# Office hours: a repulsion that two thallium atoms do not have

**Lecturer:** Take two ground-level atoms, Tl($^2P_{1/2}$) + Tl($^2P_{1/2}$), at a distance $R$ where their charge clouds do not overlap. Keep the unretarded Coulomb interaction, leave out magnetic forces, and treat the nuclei as point charges. What is the first-order energy in the multipole expansion?

**Student:** I found a repulsion proportional to $R^{-5}$.

**Lecturer:** That answer is wrong. Let us write down your attempt under that label and look for the line that fails.

## Wrong attempt: its conclusion is false

**Student:** I put the $z$ axis from A to B and gave both atoms parallel axes. The multipole operators are $Q_{kq}=\sum_i q_i r_i^k C_{kq}(i)$, where $C_{kq}=\sqrt{4\pi/(2k+1)}\,Y_{kq}$ with the Condon–Shortley phase. The quadrupole–quadrupole term is

$$V=\frac{6Q^A_{20}Q^B_{20}+4\left(Q^A_{21}Q^B_{2,-1}+Q^A_{2,-1}Q^B_{21}\right)+Q^A_{22}Q^B_{2,-2}+Q^A_{2,-2}Q^B_{22}}{4\pi\varepsilon_0R^5}.$$

I modelled each atom as one $p$ electron outside closed shells and first ignored spin–orbit coupling. In the states $m=1,0,-1$ the operator $C_{20}$ is diagonal, with elements $-\tfrac15,\tfrac25,-\tfrac15$. The others follow from

$$\langle1|C_{21}|0\rangle=\tfrac{\sqrt3}{5},\quad \langle0|C_{21}|{-1}\rangle=-\tfrac{\sqrt3}{5},\quad \langle1|C_{22}|{-1}\rangle=-\tfrac{\sqrt6}{5},$$

together with $C_{2,-q}=(-1)^qC_{2q}^\dagger$. As an energy unit I used

$$w=\frac{6}{25}\,\frac{e^2\langle r^2\rangle^2}{4\pi\varepsilon_0R^5}.$$

The interaction conserves $M=m_A+m_B$, so its matrix splits into blocks:

- For $M=2$, the state $|1,1\rangle$ has energy $w$.
- For $M=1$, the states $|1,0\rangle,|0,1\rangle$ give $w\begin{pmatrix}-2&-2\\-2&-2\end{pmatrix}$, with eigenvalues $-4w$ and $0$.
- For $M=0$, the states $|1,-1\rangle,|0,0\rangle,|{-1},1\rangle$ give $w\begin{pmatrix}1&2&1\\2&4&2\\1&2&1\end{pmatrix}$, with eigenvalues $6w$, $0$ and $0$.

With $\Lambda=|M|$, that makes six levels: three $\Sigma$, two $\Pi$ and one $\Delta$. Their mean is

$$\bar V=\frac{6+0+0-4+0+1}{6}\,w=\frac w2 .$$

Now I restored the spin–orbit coupling. I split $V$ into its mean times the identity and a remainder. The remainder has rank 2 on at least one atom, and a level with $J=\tfrac12$ supports no rank 2. The identity survives, so every state of the thallium pair is raised by

$$E_{\text{wrong}}=\frac w2=\frac{3}{25}\,\frac{e^2\langle r^2\rangle^2}{4\pi\varepsilon_0R^5}.$$

## The symptom

**Lecturer:** Before the spin–orbit step, add up the diagonal elements of your matrix over all product states $|m_A,m_B\rangle$.

**Student:** The operators with $q\neq0$ change $m$, so the diagonal comes from $6Q^A_{20}Q^B_{20}$ alone. Write $n_m=5\langle m|C_{20}|m\rangle$, which is $-1,2,-1$. The diagonal elements are $w\,n_{m_A}n_{m_B}$, and their sum is

$$w\Big(\sum_m n_m\Big)^2=w(-1+2-1)^2=0.$$

**Lecturer:** The sum of the diagonal is the trace, and the trace equals the sum of the eigenvalues. Yours add up to $3w$.

**Student:** Then I must have diagonalised a block incorrectly.

**Lecturer:** Check each block by its own trace. The $M=1$ block has trace $-4w$ and eigenvalues $-4w$ and $0$. The $M=0$ block has trace $6w$ and eigenvalues $6w,0,0$. Both agree. Now count: how many product states are there?

**Student:** Three times three, so nine. I averaged over six.

## The faulty line

**Lecturer:** The fault is in the line for $\bar V$. It gives each label $\Lambda$ the weight 1. A label with $\Lambda>0$ stands for two states, $M=+\Lambda$ and $M=-\Lambda$.

**Student:** But they have the same energy. Why should I count the same energy twice?

**Lecturer:** Because a trace runs over states. Reflection in a plane containing the axis leaves $V$ unchanged and turns $M$ into $-M$. That gives the two states equal energies, and they remain orthogonal. Each therefore contributes its own eigenvalue.

| Levels | Energies in units of $w$ | States per level | Contribution to the trace |
|---|---|---:|---:|
| $\Sigma$ | $6,\ 0,\ 0$ | 1 | $6$ |
| $\Pi$ | $-4,\ 0$ | 2 | $-8$ |
| $\Delta$ | $1$ | 2 | $2$ |
| Sum | | 9 states in all | $0$ |

The partners you left out contribute $-4w+0+w=-3w$, which cancels your $3w$.

**Student:** And electron spin? That adds states too.

**Lecturer:** Two spins $\tfrac12$ give four spin states for each orbital state. The factor 4 multiplies the numerator and the denominator of the mean alike, so it drops out. The factor 2 for $\Lambda>0$ does not, because the $\Sigma$ levels lack it.

## The mended derivation

**Student:** So this trace is zero. That could be an accident of two $p$ electrons.

**Lecturer:** Then let us prove it for any ranks. With our axes, the term of ranks $k_A,k_B$ has the form

$$V_{k_Ak_B}=\frac{1}{4\pi\varepsilon_0R^{k_A+k_B+1}}\sum_q a_q\,Q^A_{k_Aq}Q^B_{k_B,-q},$$

$$a_q=\frac{(-1)^{k_B}(k_A+k_B)!}{\sqrt{(k_A+q)!\,(k_A-q)!\,(k_B+q)!\,(k_B-q)!}}.$$

For $k_A=k_B=2$ the coefficients are 6, 4 and 1 for $|q|=0,1,2$, which gives your $V$.

Let each atom occupy one level of definite $J$ and parity. First-order degenerate perturbation theory diagonalises $V$ among the states $|M_A,M_B\rangle$ of these levels. Two conditions restrict the ranks:

1. **Parity.** $Q_{kq}$ has parity $(-1)^k$. Bra and ket have the same parity, so $k$ must be even.
2. **Angular momentum.** By the Wigner–Eckart theorem, $J$, $k$ and $J$ must form a triangle, so $k\le2J$.

If spin–orbit coupling is ignored and the manifold is a whole term, the same argument applies to the orbital part, because $Q_{kq}$ does not act on spin. The condition is then $k\le2L$. For a level built from a single term, both bounds hold.

**Student:** Where does the zero trace come from?

**Lecturer:** For $q\ne0$ the operator changes $M$, so it has no diagonal elements. For $q=0$ and $k>0$, use the tensor commutator with $J_+$ in units of $\hbar$:

$$[J_+,Q_{k,-1}]=\sqrt{k(k+1)}\;Q_{k0}.$$

$J_+$ does not lead out of the level, so the relation also holds between the finite matrices inside it. The trace of a commutator of finite matrices is zero, hence $\operatorname{Tr}Q_{k0}=0$. For the pair,

$$\operatorname{Tr}\left(Q^A_{k_Aq}Q^B_{k_B,-q}\right)=\operatorname{Tr}_A\!\left(Q^A_{k_Aq}\right)\operatorname{Tr}_B\!\left(Q^B_{k_B,-q}\right).$$

This vanishes as soon as one of the two ranks is nonzero. The first-order shifts from such a term therefore sum to zero over all states of the manifold, each counted once. Replacing $J$ by $L$ proves the same for a whole term.

**Student:** Then what is the earliest power of $1/R$ that can appear?

**Lecturer:** Rank 0 is the net charge. In a neutral atom it is zero, so the lowest rank left is 2. Two neutral atoms can start at $R^{-5}$, provided both levels support rank 2. An ion supplies rank 0, so an ion and a neutral atom can start at $R^{-3}$, provided the atom's level supports rank 2.

**Student:** My two atoms are identical. Doesn't exchange open another route?

**Lecturer:** Exchange turns $|M_A,M_B\rangle$ into $|M_B,M_A\rangle$. Both atoms are in the same level, so that state is already in the manifold. If they were in different levels, the manifold would also contain the states with the levels swapped, and transition moments could connect the two sets, where parity and the triangle rule allow them. Between levels of opposite parity these moments have odd rank, so an allowed transition dipole would give an $R^{-3}$ term. Its matrix elements lie off the diagonal, so the trace would remain zero.

**Student:** Now thallium. $J=\tfrac12$ gives $k\le1$, and parity removes $k=1$.

**Lecturer:** So rank 0 is left, and the atom is neutral. The mended result is

$$E^{(1)}=0\quad\text{for all four states }|M_A,M_B\rangle\text{ and for every power of }1/R.$$

You can check the quadrupole directly. The state $J=\tfrac12$, $M=\tfrac12$ has weight $\tfrac23$ in $m=1$ and $\tfrac13$ in $m=0$. Its mean value of $C_{20}$ is

$$\tfrac23\left(-\tfrac15\right)+\tfrac13\cdot\tfrac25=0 .$$

**Student:** If all four shifts are zero, any weights give a zero sum. My slip should have done no harm.

**Lecturer:** Within those four states it does none, and for the same reason a sum over them cannot reveal it. Your slip entered earlier, among the nine orbital states. Your later reasoning was sound: a multiple of the identity does survive the restriction to $J=\tfrac12$. With the correct weights that multiple is $\bar V=0$, and nothing is left to survive.

## The size of the error

**Student:** How large was my false repulsion?

**Lecturer:** The correct first-order energy is zero, so the error is the whole of $E_{\text{wrong}}$. For the model atom, take an assumed $\langle r^2\rangle$ of 4 Å$^2$. At $R$ = 1 nm the unit $w$ is 0.553 meV, and the error is

$$E_{\text{wrong}}-E^{(1)}=\frac w2,$$

or 0.276 meV for each of the four states. At twice that distance it is smaller by the factor $2^5$, which leaves 0.00864 meV.

The plot below shows the levels of your orbital model, without spin–orbit coupling, against $R$ for the same $\langle r^2\rangle$ of 4 Å$^2$, with the number of orbital states in each. Your false mean runs above zero at every distance shown, while the true mean, which counts the two states at $-4w$ separately, stays at zero.

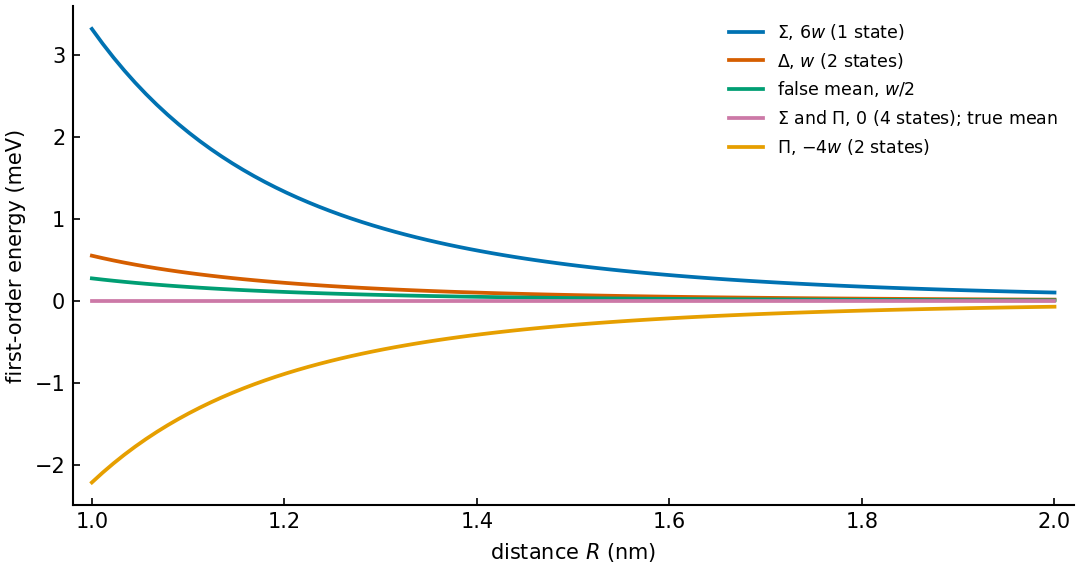

**Student:** So a factor of 2 in a weight made an energy out of nothing.

**Lecturer:** Yes, and with a definite size: $w/2$ is one twelfth of $6w$, the highest level of the orbital model. It also gave the wrong power law, since your $R^{-5}$ term has coefficient zero for this pair. Any Coulomb energy that the pair has at long range, under the premises we set, must come from second or higher order.